EXCESS DOSE TAKEN UP AT A MASK EDGE

The result to which these comments belong: silicon fills the half-space y > 0. A dopant source holds the surface concentration at Cs on the window x > 0, and a mask covers x < 0. After a time t the straight edge at x = 0 has added

   M_edge = Cs D t / 2   (1)

atoms per unit edge length to the planar uptake. A window of width w between two such edges receives, per unit length,

   M_w ≈ 2 Cs w √(Dt/π) + Cs D t,   (2)

and comment 9 bounds the error of (2).

1. On the premises

The diffusivity D is constant and isotropic. The silicon is free of the dopant at t = 0, and it is semi-infinite. Cs is the concentration on the silicon side of the surface and stays constant. The mask neither absorbs nor emits dopant, so ∂C/∂y = 0 beneath it. Edges are straight and infinitely long, which leaves the two coordinates x and y. The concentration C(x, y, t) is bounded and obeys

   ∂C/∂t = D (∂²C/∂x² + ∂²C/∂y²).

"Uptake" means the atoms that have entered through the window. Since the mask passes none, it equals the number of atoms in the silicon, including those that have moved under the mask.

2. On why the excess must grow as t

An isolated edge brings no length of its own. The one length that D and t can form is √(Dt). An excess per unit edge length is a concentration times an area, so it has the form β Cs D t with a pure number β. The work lies in showing that β = 1/2.

3. On removing the time

Take the Laplace transform ĉ = ∫₀^∞ C exp(−st) dt with s > 0, and write ĉ = (Cs/s) u and k = √(s/D). The initial concentration is zero, so the diffusion equation becomes

   ∂²u/∂x² + ∂²u/∂y² = k² u,   (3)

with u = 1 on the window and ∂u/∂y = 0 on the mask.

This bounded problem has one solution. Let d be the difference of two solutions, continued evenly across y = 0. Points under the mask then become interior points, and d = 0 on the window. For any δ > 0 the function d − δ cosh(kx/√2) cosh(ky/√2) also satisfies (3), is negative on the window and tends to −∞ far away. A positive maximum would need a Laplacian that is both positive, by (3), and not positive, by the maximum. Hence d ≤ δ cosh(kx/√2) cosh(ky/√2). Letting δ → 0 gives d ≤ 0, and the same argument for −d gives d = 0.

4. On solving for the slope first

The boundary value 1 is constant along the window, so v = ∂u/∂x vanishes there. With polar coordinates x = r cos θ, y = r sin θ and 0 ≤ θ ≤ π, try

   v = A r^(−1/2) exp(−kr) sin(θ/2).   (4)

To check (3), put f = r^(−1/2) exp(−kr). Differentiation gives f″ + f′/r = (k² + 1/(4r²)) f. The angular part contributes −f/(4r²), which cancels the second term, so v satisfies (3). On the window θ = 0 and v = 0. On the mask θ = π, and ∂v/∂θ is proportional to cos(π/2) = 0, so the normal derivative vanishes.

Now build u from its slope:

   u(x, y) = ∫ v(x′, y) dx′, from x′ = −∞ to x.   (5)

Because v and its derivatives decay at x′ → −∞, u satisfies (3) as v does. For x < 0 the integration path stays away from the edge, and ∂u/∂y = 0 on the mask follows from the same property of v.

For x > 0, let y → 0. The bound |v| ≤ A |x′|^(−1/2) exp(−k|x′|) is integrable, so the limit may be taken under the integral. The part x′ > 0 gives zero, and the part x′ < 0 gives

   u = A ∫₀^∞ r^(−1/2) exp(−kr) dr = A √(π/k).

The requirement u = 1 fixes

   A = √(k/π).   (6)

The same bound keeps u bounded, so by comment 3 this is the solution. The slope is singular at the edge while u itself stays finite.

5. On recovering the planar solution far from the edge

Let g(y) be the integral (5) taken over all x′. From (3), g″ = k² g, because the integral of ∂²v/∂x′² vanishes. Also g(0) = 1 and g is bounded, so g = exp(−ky), the transformed planar profile. Splitting the integral at x gives

   u(x, y) = exp(−ky) − ∫ v(x′, y) dx′, from x′ = x to ∞.   (7)

The first term is the planar part, and the second is the entire effect of the edge.

6. On the factor 1/2

Let q = −∂u/∂y at y = 0 on the window. At θ = 0, ∂v/∂y = (1/x) ∂v/∂θ = (A/2) x^(−3/2) exp(−kx). Equation (7) then gives

   q(x) − k = (A/2) ∫ x′^(−3/2) exp(−kx′) dx′, from x′ = x to ∞.   (8)

This is positive: the edge raises the transformed flux at every point of the window. Integrate over the window. The integrand is positive, so the order of integration may be exchanged, and each x′ is counted over the length from 0 to x′:

   ∫₀^∞ (q − k) dx = (A/2) ∫₀^∞ x′^(−1/2) exp(−kx′) dx′ = 1/2.   (9)

The last integral is the one that fixed A in (6), so k drops out.

7. On returning to time

The transformed flux density is D (Cs/s) q. By (9), the excess current per unit edge length has the transform D Cs/(2s), which belongs to the constant D Cs/2. Its integral from 0 to t is Cs D t/2, which is (1).

The planar part D (Cs/s) k = Cs √(D/s) is a flux density. Division by s turns it into the accumulated uptake Cs √D s^(−3/2). The inverse of s^(−3/2) is 2√(t/π), so the planar uptake per unit area is 2 Cs √(Dt/π).

8. On where the excess atoms are

The excess uptake is not the number of atoms under the mask. Integrating (5) over the region x < 0 weights v with −x′ = −r cos θ. With the area element r dr dθ, the radial factor is

   A ∫₀^∞ r^(3/2) exp(−kr) dr = 3/(4k²),

and the angular factor is

   −∫ cos θ sin(θ/2) dθ, from π/2 to π, = 2√2/3.

Their product is 1/(√2 k²). Multiplication by Cs/s and inversion of Cs D/(√2 s²) give

   atoms under the mask = Cs D t/√2.

On the window side, (7) gives the change relative to the planar profile. The radial factor is the same, and the angular factor is −∫ cos θ sin(θ/2) dθ from 0 to π/2, which is −2(√2 − 1)/3. The silicon below the window therefore holds

   Cs D t (√2 − 1)/2

fewer atoms than planar doping would put there. The difference of the two amounts is Cs D t/2. This confirms (1) by counting atoms in the volume instead of flux through the surface.

9. On adding two edges

Let the window be 0 < x < w. Let C₁ be the solution for a window x > 0, C₂ that for a window x < w, and Cp the planar solution. Write

   C = C₁ + C₂ − Cp − Z.

On the actual window the first three terms give Cs + Cs − Cs = Cs, so Z = 0 there. On the mask x < 0, C₁ has no flux, while C₂ − Cp leaves the excess flux density ε that the edge at w produces at the distance w − x. The mask x > w is the mirror case. For C to have no flux under the masks, Z must have the inward flux density ε there. Z starts from zero.

The sign of ε follows from comparison. Cp − C₁ vanishes initially and on the window of C₁, and has an inward flux under its mask. By the maximum principle for bounded solutions it is nowhere negative. Its flux on the window therefore points outward or vanishes, so C₁ has at least the planar flux there: ε ≥ 0. The same principle then gives Z ≥ 0.

Let R be the excess uptake that a single edge causes at distances beyond w up to time t. The excess within 0 < x < w is then Cs D t/2 − R for each edge. Z brings in 2R atoms through the masks and loses a number J through the window, with 0 ≤ J ≤ 2R because its content cannot be negative. Subtracting Z adds J to the uptake:

   M_w = 2 Cs w √(Dt/π) + Cs D t − 2R + J.

Hence (2) is an upper bound, and its error is at most 2R.

10. On bounding R

Integrating (8) over x > w gives the transform of R as (D Cs/s²) T, with

   T = (1/2) √(k/π) ∫ (ξ − w) ξ^(−3/2) exp(−kξ) dξ, from w to ∞.

Insert √(k/π) = (k/π) ∫₀^∞ η^(−1/2) exp(−kη) dη and set ρ = ξ + η. Then T = (k/2π) ∫ G(ρ) exp(−kρ) dρ from w to ∞, where

   G(ρ) = ∫ (ξ − w) ξ^(−3/2) (ρ − ξ)^(−1/2) dξ, from w to ρ.

The substitution ξ = ρ sin²φ yields

   G = 2 arccos √(w/ρ) − (2/ρ) √(w(ρ − w)),
   G′ = 2 √w √(ρ − w)/ρ².

Since G(w) = 0, integration by parts removes the factor k:

   T = (√w/π) ∫ √(ρ − w) ρ^(−2) exp(−kρ) dρ, from w to ∞.   (10)

The weight in front of exp(−kρ) is positive, and its integral is 1/2. The inverse of exp(−kρ)/s is erfc(ρ/(2√(Dt))). One more division by s integrates this over time and gives t B(z), with z = ρ/(2√(Dt)) and

   B(z) = (1 + 2z²) erfc z − (2/√π) z exp(−z²).

To check, d(tB)/dt = B − (z/2) B′ = erfc z, and tB → 0 as t → 0. The derivative B′ = −4 [exp(−z²)/√π − z erfc z] is negative, because the bracket equals ∫ erfc z′ dz′ from z to ∞. B is therefore largest at the lower limit ρ = w, so R ≤ (1/2) Cs D t B(w/(2√(Dt))) and

   0 ≤ 2 Cs w √(Dt/π) + Cs D t − M_w ≤ Cs D t B(w/(2√(Dt))).   (11)

As w/√(Dt) → ∞, B → 0. This is the precise meaning of "wide" in (2).

11. On the size for a submicrometre contact stripe

Consider one long stripe, 300 nm wide, in a model of silicon doped from a glass source for 1800 s, with masks extending far to both sides. The assumed surface concentration is 10²⁰ cm⁻³ and the assumed diffusivity is 10⁻¹⁴ cm²/s. These give √(Dt) = 42.4 nm. Per centimetre of stripe length:

   planar term 2 Cs w √(Dt/π): 1.44 × 10¹⁰ atoms
   two edges, Cs D t: 1.80 × 10⁹ atoms
   sum (2): 1.62 × 10¹⁰ atoms

The edges supply 11.1 percent of the sum. The same uptake would follow from the planar term alone for a window wider by Cs D t/(2 Cs √(Dt/π)) = √(πDt)/2 = 37.6 nm.

For this stripe w/(2√(Dt)) = 3.54, and (11) limits the error of the sum to 3.9 × 10⁻⁸ of the two-edge term. In this model the stripe takes up 1.62 × 10¹⁰ dopant atoms per centimetre of length.

How narrow may the window become before the sum (2) ceases to be a close estimate? The plot shows the two bounds on M_w from (11) and the planar term against w, with t = 1800 s, Cs = 10²⁰ cm⁻³ and D = 10⁻¹⁴ cm²/s held fixed. The bounds nearly coincide above w = 2√(Dt) = 84.9 nm and separate towards narrower windows, where the lower one falls to the planar term.

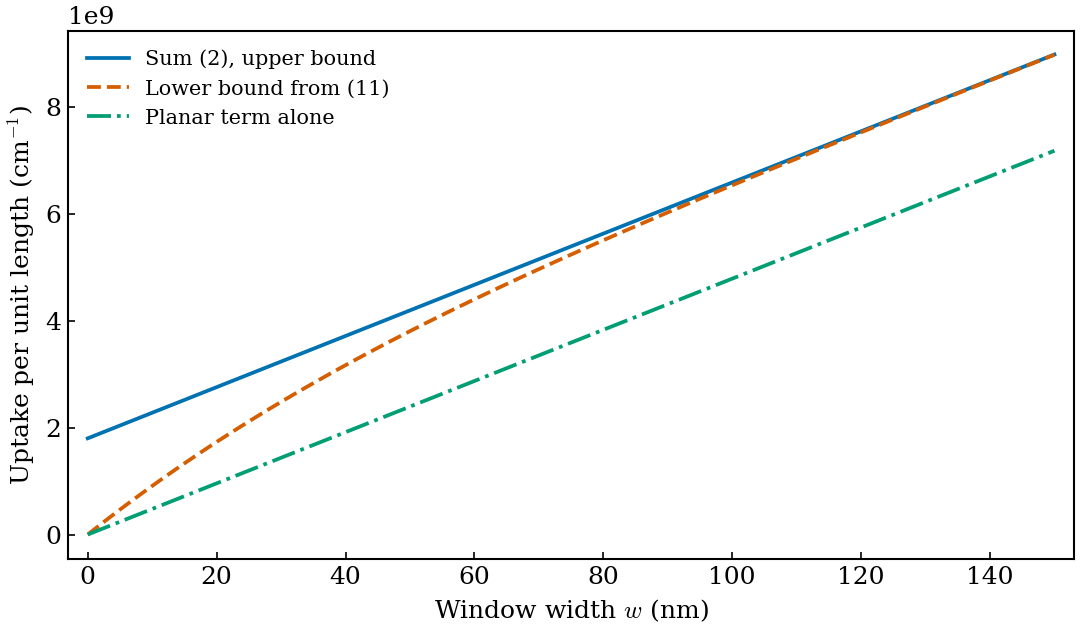

